Dear colleague,

The positions and areas of the two bands of a Fermi dyad determine the magnitude of the coupling between its two states, provided that one of them has no transition moment of its own. I derive this below for a stretch and a bend overtone, work out what changes when that proviso is dropped, and finish with numbers for a model of OCS.

## Premises and conventions

All energies are divided by $hc$, so that they are wavenumbers, and are counted from the vibrational ground state. The results hold under five premises.

**Geometry.** The molecule is a linear triatomic with unlike ends, in a nondegenerate electronic state, with its axis along $z$. I keep one stretch, with dimensionless normal coordinate $q$ and harmonic wavenumber $\omega_1$, and the doubly degenerate bend, with dimensionless coordinates $q_x=\rho\cos\varphi$, $q_y=\rho\sin\varphi$ and harmonic wavenumber $\omega_2$. The other stretch is left out.

**Hamiltonian.** With $p=-i\,\partial/\partial q$, and likewise for $p_x$ and $p_y$,

$$H=\frac{\omega_1}{2}\left(p^2+q^2-1\right)+\frac{\omega_2}{2}\left(p_x^2+p_y^2+\rho^2-2\right)+k\,q\rho^2 ,$$

where the cubic constant $k$ is real and nonzero.

**Two states.** The cubic term is retained between the stretch fundamental and the two-quantum bend level. Its other off-diagonal elements are set to zero, so the ground state remains harmonic.

**Dipole.** The axial component of the dipole moment is

$$\mu_z=d_0+d_1q+d_2\rho^2 ,$$

with the direction of $q$ chosen so that $d_1>0$. The transverse components are proportional to $q_x$ and $q_y$.

**Absorption.** The light is weak and is absorbed by electric-dipole transitions in a dilute gas. All molecules start in the ground state and have fixed, isotropically distributed orientations, so each band is assigned a single wavenumber.

## The unmixed states

The two-quantum bend level contains three states, with vibrational angular momentum $l=0,\pm2$ and azimuthal factors $e^{il\varphi}$. Neither $q\rho^2$ nor $\mu_z$ depends on $\varphi$, and the transverse dipole carries $e^{\pm i\varphi}$. Integration over $\varphi$ therefore removes both the coupling of the $l=\pm2$ states to the stretch and their transition moments from the ground state. It also removes the transverse moments between states with $l=0$.

The states that remain are the ground state $|0\rangle$, the stretch fundamental $|a\rangle$ and the $l=0$ overtone $|b\rangle$. I fix their signs by writing the normalised oscillator functions as

$$\psi_0=\pi^{-3/4}e^{-(q^2+\rho^2)/2},\qquad \psi_a=\sqrt2\,q\,\psi_0,\qquad \psi_b=(\rho^2-1)\,\psi_0 .$$

Two integrals supply the matrix elements. For the stretch,

$$\sqrt{\frac{2}{\pi}}\int_{-\infty}^{\infty}q^2e^{-q^2}\,dq=\frac1{\sqrt2}.$$

For the bend, the area element is $2\pi\rho\,d\rho$, and the substitution $u=\rho^2$ gives

$$\int_0^\infty (u-1)\,u\,e^{-u}\,du=2!-1!=1 .$$

The coupling $W=\langle a|H|b\rangle$ is $k$ times the product of these integrals. Each transition moment, $\mu_a=\langle a|\mu_z|0\rangle$ and $\mu_b=\langle b|\mu_z|0\rangle$, contains one of them, the other dipole terms dropping out by orthogonality. Hence

$$W=\frac{k}{\sqrt2},\qquad \mu_a=\frac{d_1}{\sqrt2},\qquad \mu_b=d_2 . \tag{1}$$

The cubic term is odd in $q$ and has no diagonal elements in these states, so the unmixed levels are $E_a=\omega_1$ and $E_b=2\omega_2$.

## Mixing

Define the mean $\bar E=(E_a+E_b)/2$ and the signed detuning $\delta=E_a-E_b$. In the basis $|a\rangle,|b\rangle$ the Hamiltonian is

$$H=\begin{pmatrix}\bar E+\delta/2 & W\\ W & \bar E-\delta/2\end{pmatrix}.$$

A real symmetric matrix of this size is diagonalised by a rotation, so put

$$|+\rangle=\cos\theta\,|a\rangle+\sin\theta\,|b\rangle,\qquad |-\rangle=-\sin\theta\,|a\rangle+\cos\theta\,|b\rangle .$$

Multiplying out and using the double-angle formulas gives

$$\langle-|H|+\rangle=W\cos2\theta-\frac{\delta}{2}\sin2\theta,$$

$$\langle\pm|H|\pm\rangle=\bar E\pm\left(\frac{\delta}{2}\cos2\theta+W\sin2\theta\right).$$

The off-diagonal element vanishes when $\tan2\theta=2W/\delta$. This condition has two branches, which interchange the two states. I select the branch

$$\cos2\theta=\frac{\delta}{D},\qquad \sin2\theta=\frac{2W}{D},\qquad D=\sqrt{\delta^2+4W^2}, \tag{2}$$

with $-\pi/2<\theta<\pi/2$, which also covers $\delta=0$. The bracket in the diagonal elements becomes $(\delta^2+4W^2)/2D=D/2$, and the bands lie at

$$\tilde\nu_\pm=\bar E\pm\frac D2 . \tag{3}$$

Thus $|+\rangle$ is the upper state for either sign of $\delta$, and $D=\tilde\nu_+-\tilde\nu_-$ is the gap you observe. The positions fix $\bar E$ and the combination $\delta^2+4W^2$. Separating $\delta$ from $W$ takes a third datum, which the intensities supply.

## Sharing of intensity

The ground state is unmixed and a matrix element is linear in the upper state. The moments $M_\pm=\langle\pm|\mu_z|0\rangle$ therefore undergo the same rotation as the states:

$$M_+=\mu_a\cos\theta+\mu_b\sin\theta,\qquad M_-=\mu_b\cos\theta-\mu_a\sin\theta . \tag{4}$$

Their squares are

$$M_+^2=\mu_a^2\cos^2\theta+\mu_b^2\sin^2\theta+\mu_a\mu_b\sin2\theta,$$

$$M_-^2=\mu_a^2\sin^2\theta+\mu_b^2\cos^2\theta-\mu_a\mu_b\sin2\theta .$$

The interference terms cancel on addition, and the sum of squares is conserved:

$$M_+^2+M_-^2=\mu_a^2+\mu_b^2 . \tag{5}$$

To see how this total is divided, insert $\cos^2\theta=(1+\delta/D)/2$ and $\sin^2\theta=(1-\delta/D)/2$, both from (2):

$$M_\pm^2=\frac{\mu_a^2+\mu_b^2}{2}\pm\frac{\delta\,(\mu_a^2-\mu_b^2)+4W\mu_a\mu_b}{2D}. \tag{6}$$

Interference strengthens the upper band when $W\mu_a\mu_b>0$ and the lower band when this product is negative. Reversing the signs of $W$ and $\mu_b$ together changes neither (3) nor (6), so positions and intensities cannot give you the sign of $W$ by itself.

## From areas to moments

Define the area of a band as $A=(nL)^{-1}\int\ln(I_0/I)\,d\tilde\nu$, where $n$ is the molar concentration, $L$ the path length, and $I_0$ and $I$ the incident and transmitted intensities. Under the absorption premise, the Beer–Lambert law and the golden rule give, in SI units,

$$A_\pm=K\,\tilde\nu_\pm M_\pm^2,\qquad K=\frac{2\pi^2N_A}{3\varepsilon_0hc}. \tag{7}$$

The factor $1/3$ is the orientational average of the squared cosine between the axis and the field. Because each area contains its own wavenumber, the ratio of squared moments, upper band over lower, is

$$R=\frac{M_+^2}{M_-^2}=\frac{A_+/\tilde\nu_+}{A_-/\tilde\nu_-}. \tag{8}$$

By (5), the sum of $A_\pm/\tilde\nu_\pm$ is independent of the coupling. For the areas themselves, (3) gives

$$\frac{A_++A_-}{K}=\bar E\,(M_+^2+M_-^2)+\frac D2\,(M_+^2-M_-^2),$$

and inserting (6) yields

$$A_++A_-=K\left(E_a\mu_a^2+E_b\mu_b^2+2W\mu_a\mu_b\right). \tag{9}$$

The total area thus differs from that of the unmixed bands by $2KW\mu_a\mu_b$.

## Extracting the coupling for a dark partner

Now add the premise that the overtone is dark, $\mu_b=0$, which by (1) means $d_2=0$. Equation (6) reduces to $M_\pm^2=\mu_a^2(D\pm\delta)/2D$, so

$$R=\cot^2\theta=\frac{D+\delta}{D-\delta}.$$

Clearing the denominator gives $D(R-1)=\delta(R+1)$, which fixes $\delta$. The definition of $D$ then gives

$$4W^2=D^2-\delta^2=D^2\,\frac{(R+1)^2-(R-1)^2}{(R+1)^2}=\frac{4RD^2}{(R+1)^2}.$$

The two formulas to apply to your spectrum are therefore

$$\boxed{\;|W|=D\,\frac{\sqrt R}{R+1},\qquad \delta=D\,\frac{R-1}{R+1}\;} \tag{10}$$

A ratio $R<1$ places the unmixed stretch below the overtone. Replacing $R$ by $1/R$ reverses $\delta$ and leaves $|W|$ unchanged. Since $(\sqrt R-1)^2\ge0$, the coupling obeys $|W|\le D/2$, with equality at $R=1$.

The unmixed levels follow from $E_{a,b}=\bar E\pm\delta/2$:

$$E_a=\frac{R\,\tilde\nu_++\tilde\nu_-}{R+1},\qquad E_b=\frac{\tilde\nu_++R\,\tilde\nu_-}{R+1}. \tag{11}$$

The stretch lies at the centroid of the two bands weighted by their squared moments. Equations (1) and (9) complete the inversion, with $|k|=\sqrt2\,|W|$ and $\mu_a^2=(A_++A_-)/KE_a$.

For your error budget, take the logarithmic differential of the first formula in (10). The coefficient of $d\ln R$ is $1/2-R/(R+1)=-\delta/2D$, so

$$d\ln|W|=d\ln D-\frac{\delta}{2D}\,d\ln R . \tag{12}$$

Because $|\delta|<D$, a relative error in $R$ enters $|W|$, to first order, with a factor smaller than one half.

## A partner with its own moment

To drop the dark premise, write $\mu_a=\mu\cos\beta$ and $\mu_b=\mu\sin\beta$, and let $r=\mu_b/\mu_a=\tan\beta$. The addition theorems turn (4) into

$$M_+=\mu\cos(\theta-\beta),\qquad M_-=-\mu\sin(\theta-\beta).$$

The ratio is now $R=\cot^2(\theta-\beta)$, so your areas measure the angle $\theta-\beta$. Call $W_0$ and $\delta_0$ the values of $|W|$ and $\delta$ that (10) returns from the observed $D$ and $R$. Expressing the double angle through the cotangent gives

$$\cos2(\theta-\beta)=\frac{R-1}{R+1}=\frac{\delta_0}{D},\qquad \sin2(\theta-\beta)=\frac{2s\sqrt R}{R+1}=\frac{2sW_0}{D},$$

where $s=\pm1$ is left open by the squaring. Equation (2) still reads $W=(D/2)\sin2\theta$ and $\delta=D\cos2\theta$. Expand these with $2\theta=2(\theta-\beta)+2\beta$, and use $\cos2\beta=(1-r^2)/(1+r^2)$ and $\sin2\beta=2r/(1+r^2)$:

$$W=\frac{sW_0(1-r^2)+\delta_0\,r}{1+r^2},\qquad \delta=\frac{\delta_0(1-r^2)-4sW_0\,r}{1+r^2}. \tag{13}$$

Reversing both $s$ and $r$ reverses $W$ and preserves $\delta$. Taking $s=+1$ with both signs of $r$ therefore covers every case for $|W|$ and $\delta$.

To first order, $W=W_0+\delta_0r$. The coupling responds linearly to $r$, although the overtone's own squared moment is the fraction $r^2$ of that of the stretch. If $\beta$ is left free, $\sin2\theta$ can take any value, so the same positions and areas admit any nonzero $|W|$ up to $D/2$. A value of $r$ is thus a necessary input to the extraction.

## Illustration: a model of OCS

Let $|a\rangle$ be the CS stretch and $|b\rangle$ the $l=0$ bend overtone of a linear model of OCS. I assume the following round band parameters, so every result below belongs to the model and is not a measured property of the molecule.

| Band | Assumed position (cm⁻¹) | Assumed area (km/mol) |
|---|---|---|
| Lower | 860 | 30 |
| Upper | 1050 | 1.5 |

The gap is 190 cm⁻¹, and (8) gives $R$ = 0.0410. For a dark overtone, (10) yields

$|W|$ = **36.9 cm⁻¹** and $\delta$ = **-175.1 cm⁻¹**.

By (11), the unmixed stretch lies at 867.5 cm⁻¹ and the unmixed overtone at 1042.5 cm⁻¹. The coupling pushes each level outward by 7.5 cm⁻¹. The cubic constant has magnitude 52.2 cm⁻¹.

For positive $W$, the mixing angle from (2) is 78.6°. The stretch moment $\mu_a$ = 0.120 D is shared as $|M_-|$ = 0.118 D and $|M_+|$ = 0.0239 D. The upper band holds the fraction $\cos^2\theta=R/(R+1)$, or 3.93 %, of the summed squared moments.

Inserting the bare area ratio in place of $R$ would give 40.5 cm⁻¹, which overstates the coupling by 9.5 %. An assumed uncertainty of 5 % in $R$, at fixed gap, corresponds by (12) to 0.85 cm⁻¹ in $|W|$.

Finally, give the overtone an assumed moment ratio of magnitude $|r|$ = 0.1, so that its own squared moment is 1 % of that of the stretch. With $s=+1$, equation (13) gives three parameter sets that reproduce the same positions and the same ratio $R$:

| $r$ | $W$ (cm⁻¹) | $\delta$ (cm⁻¹) |
|---|---|---|
| -0.1 | 53.5 | -157.0 |
| 0 | 36.9 | -175.1 |
| 0.1 | 18.9 | -186.2 |

For positive $r$ the interference term in (6) feeds the upper band, and a smaller coupling accounts for its area. For negative $r$ it drains that band, and a larger coupling is needed. In this model either change in $W$ is more than ten times the uncertainty carried over from $R$, so the coupling you extract has to be quoted together with the value of $r$ you adopted.

The coupling falls steeply through the dark-overtone value at $r=0$, as you can see in the plot of $W$ against $r$ from (13), with $s=+1$ and with $D$ = 190 cm⁻¹ and $R$ = 0.0410 held fixed. It reaches the bound $D/2$ = 95 cm⁻¹ at $r$ = −0.66 and passes through zero at $r=\sqrt R$ = 0.20, where the overtone's own moment would account for the whole upper band.

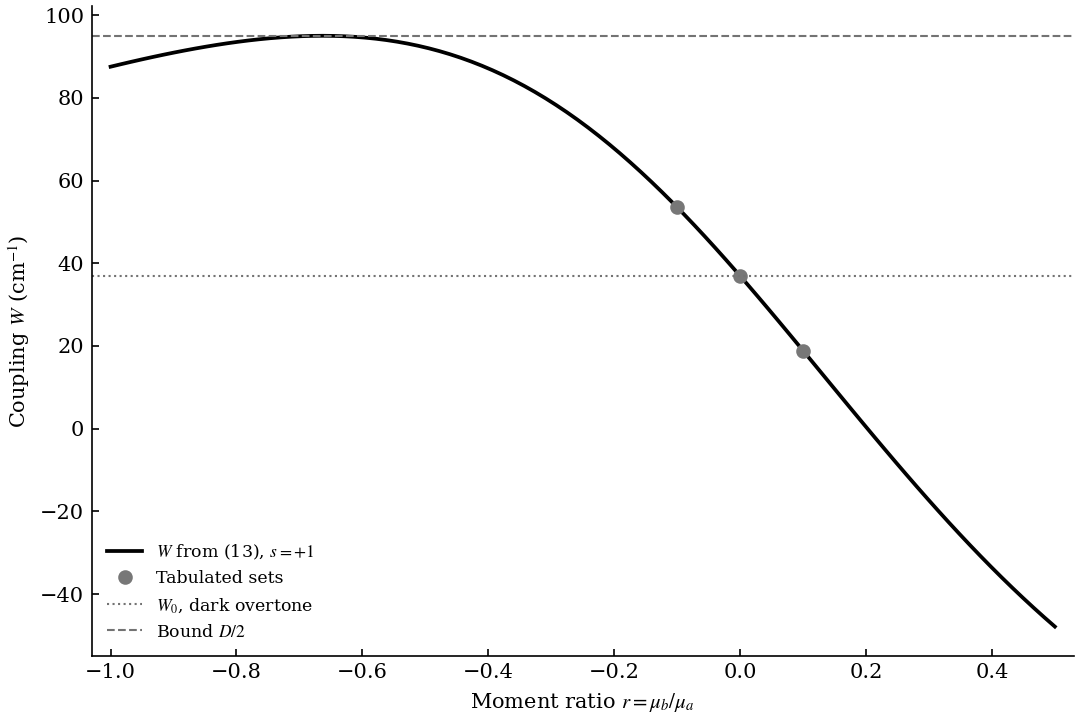

